Shape functions and coupled radial equations: recovering a cubic cell from its t-matrix

1. Conventions

We use Rydberg atomic units: ħ²/2m = 1, lengths in bohr, energies in Ry. The Schrödinger equation is (∇² + k²)ψ = Vψ with k = √E > 0 and a real, local, spin-independent potential V. A position is given by its radius r and its unit vector e, and d²e is the element of solid angle.

L = (l, m) labels real orthonormal spherical harmonics Y_L. Two of them enter explicitly: Y_00 = 1/√(4π) and Y_40 = 3P₄(e_z)/√(4π), where P₄(μ) = (35μ⁴ − 30μ² + 3)/8. The Gaunt coefficients are C_LL′L″ = ∫ Y_L Y_L′ Y_L″ d²e. They vanish when any one of the three l values exceeds the sum of the other two. The spherical Bessel and Neumann functions are j_l and n_l, with j₀(x) = sin x/x and n₀(x) = −cos x/x, and h_l = j_l + i n_l is the outgoing Hankel function.

2. Cutting the potential to one cell

In the full-potential Korringa-Kohn-Rostoker method the crystal is divided into cells that fill space. One cell scatters with the potential V = Uθ, where U is the crystal potential and θ is 1 inside the cell and 0 outside. The shape functions θ_L are the expansion coefficients of θ about an origin inside the cell:

  θ(r, e) = Σ_L θ_L(r) Y_L(e),   θ_L(r) = ∫ θ(r, e) Y_L(e) d²e.   (1)

Within the inscribed sphere θ_00 = √(4π) and the other θ_L vanish. Beyond the radius r_b of the bounding sphere all of them vanish. Integrating (1) over space removes every term with l > 0 and gives the cell volume Ω:

  √(4π) ∫ r² θ_00(r) dr = Ω.   (2)

Here and below, integrals over r run from 0 to r_b.

Expand U and Uθ in the same way as θ. The matrix of the cell potential between two angular channels is

  V_LL′(r) = ∫ Y_L V Y_L′ d²e = Σ_L″ C_LL′L″ (Uθ)_L″(r),   (3)

  (Uθ)_L″(r) = Σ_L₁ Σ_L₂ C_L″L₁L₂ U_L₁(r) θ_L₂(r).   (4)

We keep the channels l, l′ ≤ lmax, so the sum in (3) ends at l″ = 2 lmax. We also cut the expansion of U at l₁ = 2 lmax. The sum in (4) then ends at l₂ = l″ + l₁, which is at most 4 lmax. For lmax = 4 this means potential components up to l = 8 and shape functions up to l = 16.

3. The coupled radial equations

Write the solution that belongs to the incident wave j_l′(kr) Y_L′ as Σ_L R_LL′(r) Y_L. Projecting the Schrödinger equation on Y_L gives

  [(1/r²) (d/dr) r² (d/dr) + k² − l(l+1)/r²] R_LL′ = Σ_L″ V_LL″ R_L″L′.   (5)

The operator on the left has the outgoing Green function Γ_l(r, r′) = −ik j_l(kr_<) h_l(kr_>), where r_< and r_> are the smaller and the larger of r and r′. To check the prefactor, use the Wronskian j_l h_l′ − j_l′ h_l = i/x², in which primes denote derivatives with respect to the argument x. It makes the slope of Γ_l jump by 1/r′² at r = r′, so the operator turns Γ_l into δ(r − r′)/r². Equation (5) with its boundary conditions is therefore the coupled Lippmann-Schwinger equation

  R_LL′(r) = j_l(kr) δ_LL′ + ∫ r′² Γ_l(r, r′) Σ_L″ V_LL″(r′) R_L″L′(r′) dr′.   (6)

For r ≥ r_b the Hankel function comes out of the integral. This leaves R_LL′ = j_l δ_LL′ − ik h_l t_LL′, with the t-matrix

  t_LL′ = ∫ r² j_l(kr) Σ_L″ V_LL″(r) R_L″L′(r) dr.   (7)

For a spherical potential with phase shifts δ_l this convention gives t_LL = −exp(iδ_l) sin δ_l/k.

Multiply V by a coupling constant λ and iterate (6). The coefficient of λ in (7), called the first-order t-matrix, follows from putting R_L″L′ = j_l′ δ_L″L′:

  t⁽¹⁾_LL′ = ∫ r² j_l(kr) V_LL′(r) j_l′(kr) dr.   (8)

4. Shape functions of the simple cubic cell

Take a cube of edge a = 2b, centred on the origin with its edges along the axes, and put s = r/b. A sphere touches the faces at s = 1, the edges at s = √2 and the vertices at s = √3. The ratio of bounding to inscribed radius is thus √3.

The 48 symmetry operations of the cube leave θ unchanged. In (1) we may therefore replace Y_L by its average Ȳ_L over these operations, integrate over one wedge and multiply by 48. Choose the wedge of rays through the face points b(u, v, 1) with 0 ≤ v ≤ u ≤ 1.

Such a ray leaves the cell at the radius bρ, where ρ = √(1 + u² + v²). With φ the azimuth in the face, d²e = du dv/ρ³ = dρ dφ/ρ². The condition u ≤ 1 becomes φ ≥ φ₀(ρ), where

  φ₀ = arctan w,   w = 0 for ρ ≤ √2,   w = √(ρ² − 2) for ρ ≥ √2.

The point at scaled radius s on the ray is inside the cell if ρ ≥ s. Hence, for 1 ≤ s ≤ √3,

  θ_L = 48 ∫[s, √3] (dρ/ρ²) ∫[φ₀(ρ), π/4] Ȳ_L dφ,   (9)

with the limits of integration in square brackets.

We need f = θ_00/√(4π), which is the fraction of the sphere that lies inside the cube, and g = θ_40/√(4π). The symmetry operations permute the axes, so

  √(4π) Ȳ_40 = P₄(e_x) + P₄(e_y) + P₄(e_z)
    = (35/8)(e_x⁴ + e_y⁴ + e_z⁴ − 3/5)
    = (7/4) P₄(1/ρ) + (35/32)(1 − 1/ρ²)² cos 4φ.   (10)

Differentiate (9), take w and φ₀ at ρ = s, and use sin 4φ₀ = 4w(1 − w²)/(1 + w²)²:

  df/ds = −(12/(πs²)) (π/4 − φ₀),
  dg/ds = −(12/(πs²)) [(7/4) P₄(1/s)(π/4 − φ₀) − (35/32) w(1 − w²)/s⁴].   (11)

For s ≤ 1 we have f = 1 and g = 0. Integrating (11) by parts from there gives, for 1 ≤ s ≤ √3,

  f = 3/s − 2 + (12/π) [arctan(w/s) − φ₀/s],
  g = (21/(8πs⁵)) [(s² − 1)(3s² − 7)(π/4 − φ₀) − w(1 − w²)].   (12)

Both vanish at s = √3, where w = 1. Also 4π ∫ s² f ds = 8, which is the sum rule (2) with Ω = 8b³.

Equation (9) shows that the shape functions are smooth between the three special radii, and (11) shows what happens at each of them:

• At the face radius the inner integral switches on with a finite value, which makes a kink. The slope of f jumps from 0 to −3, and that of g from 0 to −21/4.

• At the edge radius φ₀ starts as a square root. The slope stays continuous, and f gains the leading term (4·2^(3/4)/π)(s − √2)^(3/2), whose curvature diverges.

• At the vertex radius the range of φ closes linearly, and f ends as (√3/π)(√3 − s)².

We therefore split each radial integral at s = 1 and s = √2 and end it at s = √3.

5. The inverse problem

The model is one cubic cell, oriented as in section 4, with a constant potential U₀ inside and zero potential outside. Its edge a and the value U₀ are unknown. We assume that a lies between 2 and 6 bohr.

A calculation with lmax = 4 reports three elements of the first-order t-matrix (8). The values below are made for this exercise and rounded as data are. Their errors are taken as independent, with the standard deviations listed. Values and deviations are in Ry bohr³.

  t₁ = t⁽¹⁾_00,00 at E = 0.25 Ry:   −1.64 ± 0.01
  t₂ = t⁽¹⁾_00,40 at E = 0.25 Ry:   0.00228 ± 0.00003
  t₃ = t⁽¹⁾_00,00 at E = 0.64 Ry:   −0.81 ± 0.01

Find a and U₀ from t₁ and t₂, find their uncertainties, and test the model against t₃.

6. Solution

For constant U, equation (4) reduces to (Uθ)_L = U₀θ_L. Since C_00,L′L″ = δ_L′L″/√(4π), equation (3) gives V_00,00 = U₀f and V_00,40 = U₀g. With ξ = kb, equation (8) becomes

  t₁ = U₀b³ F(ξ),   F(ξ) = ∫[0, √3] s² j₀(ξs)² f(s) ds,
  t₂ = U₀b³ G(ξ),   G(ξ) = ∫[1, √3] s² j₀(ξs) j₄(ξs) g(s) ds.   (13)

The whole of t₂ is collected between the inscribed and the bounding sphere, because g vanishes for s < 1. In the ratio of the two data the strength of the potential cancels:

  η = t₂/t₁ = G(ξ)/F(ξ) = −0.00139.   (14)

This is one equation for ξ. A first estimate comes from the limit of small ξ, where j₀ → 1 and j₄(x) → x⁴/9!!. The sum rule gives F → 2/π. By (10), ∫ s⁶ g ds is 1/(4π) times the integral of (35/8)(x⁴ + y⁴ + z⁴ − 3r⁴/5) over a cube of edge 2. In that cube the mean of x⁴ + y⁴ + z⁴ is 3/5 and the mean of r⁴ is 19/15, so ∫ s⁶ g ds = −7/(5π). Therefore

  G/F → −(7/10) ξ⁴/9!! for ξ → 0,   (15)

and the data give the estimate ξ ≈ 1.170.

Numerical integration of (13) across the assumed range of a, at the energy of t₁ and t₂, gives:

  a = 2.0 bohr:   ξ = 0.50,   F = 0.586,   G/F = −4.58 × 10⁻⁵
  a = 3.0 bohr:   ξ = 0.75,   F = 0.528,   G/F = −2.28 × 10⁻⁴
  a = 4.0 bohr:   ξ = 1.00,   F = 0.457,   G/F = −6.98 × 10⁻⁴
  a = 5.0 bohr:   ξ = 1.25,   F = 0.380,   G/F = −0.00162
  a = 6.0 bohr:   ξ = 1.50,   F = 0.304,   G/F = −0.00305

The ratio falls from row to row, and η lies between the third and fourth rows. Solving (14) in that interval gives ξ = 1.200, where F = 0.3953. The parameters of the model are

  a = 2ξ/k = 4.799 bohr = 2.54 Å,
  U₀ = t₁/(b³F) = -0.3002 Ry = −4.08 eV.

The face, edge and vertex radii are then 2.40, 3.39 and 4.16 bohr. G is negative at the root, so the positive t₂ and the negative t₁ both belong to an attractive potential.

7. How errors in the data carry through

We work to first order in the relative errors ε₁ = δt₁/t₁ and ε₂ = δt₂/t₂, at fixed energy. Define the logarithmic slopes p₁ = d ln F/d ln ξ and p₂ = d ln|G|/d ln ξ. Differentiating (13) under the integral sign gives p₁ = −0.942 and p₂ = 2.76 at the root. Since δξ/ξ = δb/b = δa/a, the logarithms of (13) vary as

  ε₁ = δU₀/U₀ + (3 + p₁) δa/a,
  ε₂ = δU₀/U₀ + (3 + p₂) δa/a.   (16)

The determinant is D = p₂ − p₁ = 3.70. It is not zero, so the solution is locally unique, and

  δa/a = (ε₂ − ε₁)/D,
  δU₀/U₀ = [(3 + p₂) ε₁ − (3 + p₁) ε₂]/D.   (17)

A common scale error, ε₁ = ε₂, leaves a unchanged and passes fully into U₀.

The independent errors of the data have relative standard deviations σ₁ = 0.61 % and σ₂ = 1.3 %. Averaging the squares and the product of the two lines of (17) gives the relative standard deviations σ_a and σ_U of the parameters and their relative covariance c:

  σ_a² = (σ₁² + σ₂²)/D²,
  σ_U² = [(3 + p₂)² σ₁² + (3 + p₁)² σ₂²]/D²,
  c = −[(3 + p₂) σ₁² + (3 + p₁) σ₂²]/D².   (18)

The values are σ_a = 0.39 % and σ_U = 1.2 %, so

  a = 4.799 ± 0.019 bohr,   U₀ = -0.3002 ± 0.0036 Ry.

The edge is better determined than either datum, because the relative error of η is divided by D. The correlation coefficient of a and |U₀| is c/(σ_a σ_U) = −0.89: a larger cell with a shallower well reproduces nearly the same data. The estimate from (15) misses the root by 6.3 standard deviations, so it is not accurate enough for these data.

8. Test against the third value

At the energy of t₃ the fitted cell has ξ = 1.92, and the slope of ln F there is p₃ = −2.18. The first line of (13) predicts t₃ = -0.810 Ry bohr³. The relative error of this prediction is δU₀/U₀ + (3 + p₃) δa/a, which by (17) equals

  ε₃ = [(p₂ − p₃) ε₁ + (p₃ − p₁) ε₂]/D.   (19)

Its standard deviation amounts to 0.0075 Ry bohr³. Adding the deviation of the reported t₃ in quadrature gives 0.012 Ry bohr³ for the difference between prediction and datum. The difference is smaller than this, so the model is consistent with a value that did not enter the fit.

9. A systematic error: ending the mesh at the edge radius

The corners of the cube beyond s = √2 hold 3.5 % of its volume. At the fitted ξ they supply 1.7 % of F and 22 % of G. Leaving them out therefore changes η, and with it the inferred edge.

To find the effect, generate t₁ and t₂ for the fitted cell with the integrals (13) stopped at s = √2, and invert these two values with the complete F and G. The result is a = 4.51 bohr and U₀ = −0.336 Ry. The edge comes out too small by 15 standard deviations, and the well too deep by 10 standard deviations. At the precision of these data the radial mesh cannot end at the edge radius.

Compared with the complete integrals (13), the small-ξ limit (15) overestimates −G/F and the integrals stopped at s = √2 underestimate it, as the plot against the edge a at E = 0.25 Ry shows. The complete curve meets the datum −η at the fitted edge, a = 4.80 bohr, while the limit (15) meets it too early, at 4.68 bohr. At the fitted edge the truncated curve has only reached −G/F = 0.00111, a value that the complete curve takes at 4.51 bohr, which is why inverting the truncated values gives too small a cell.

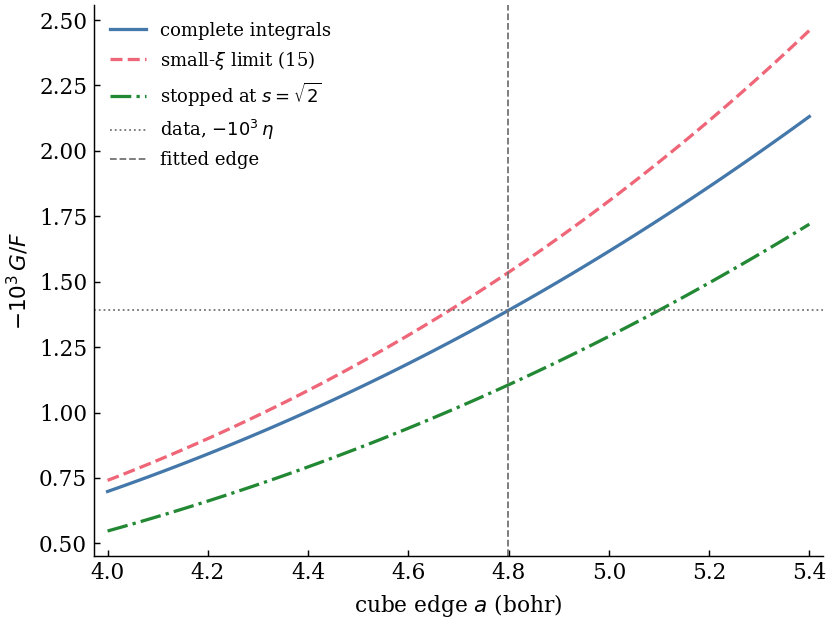

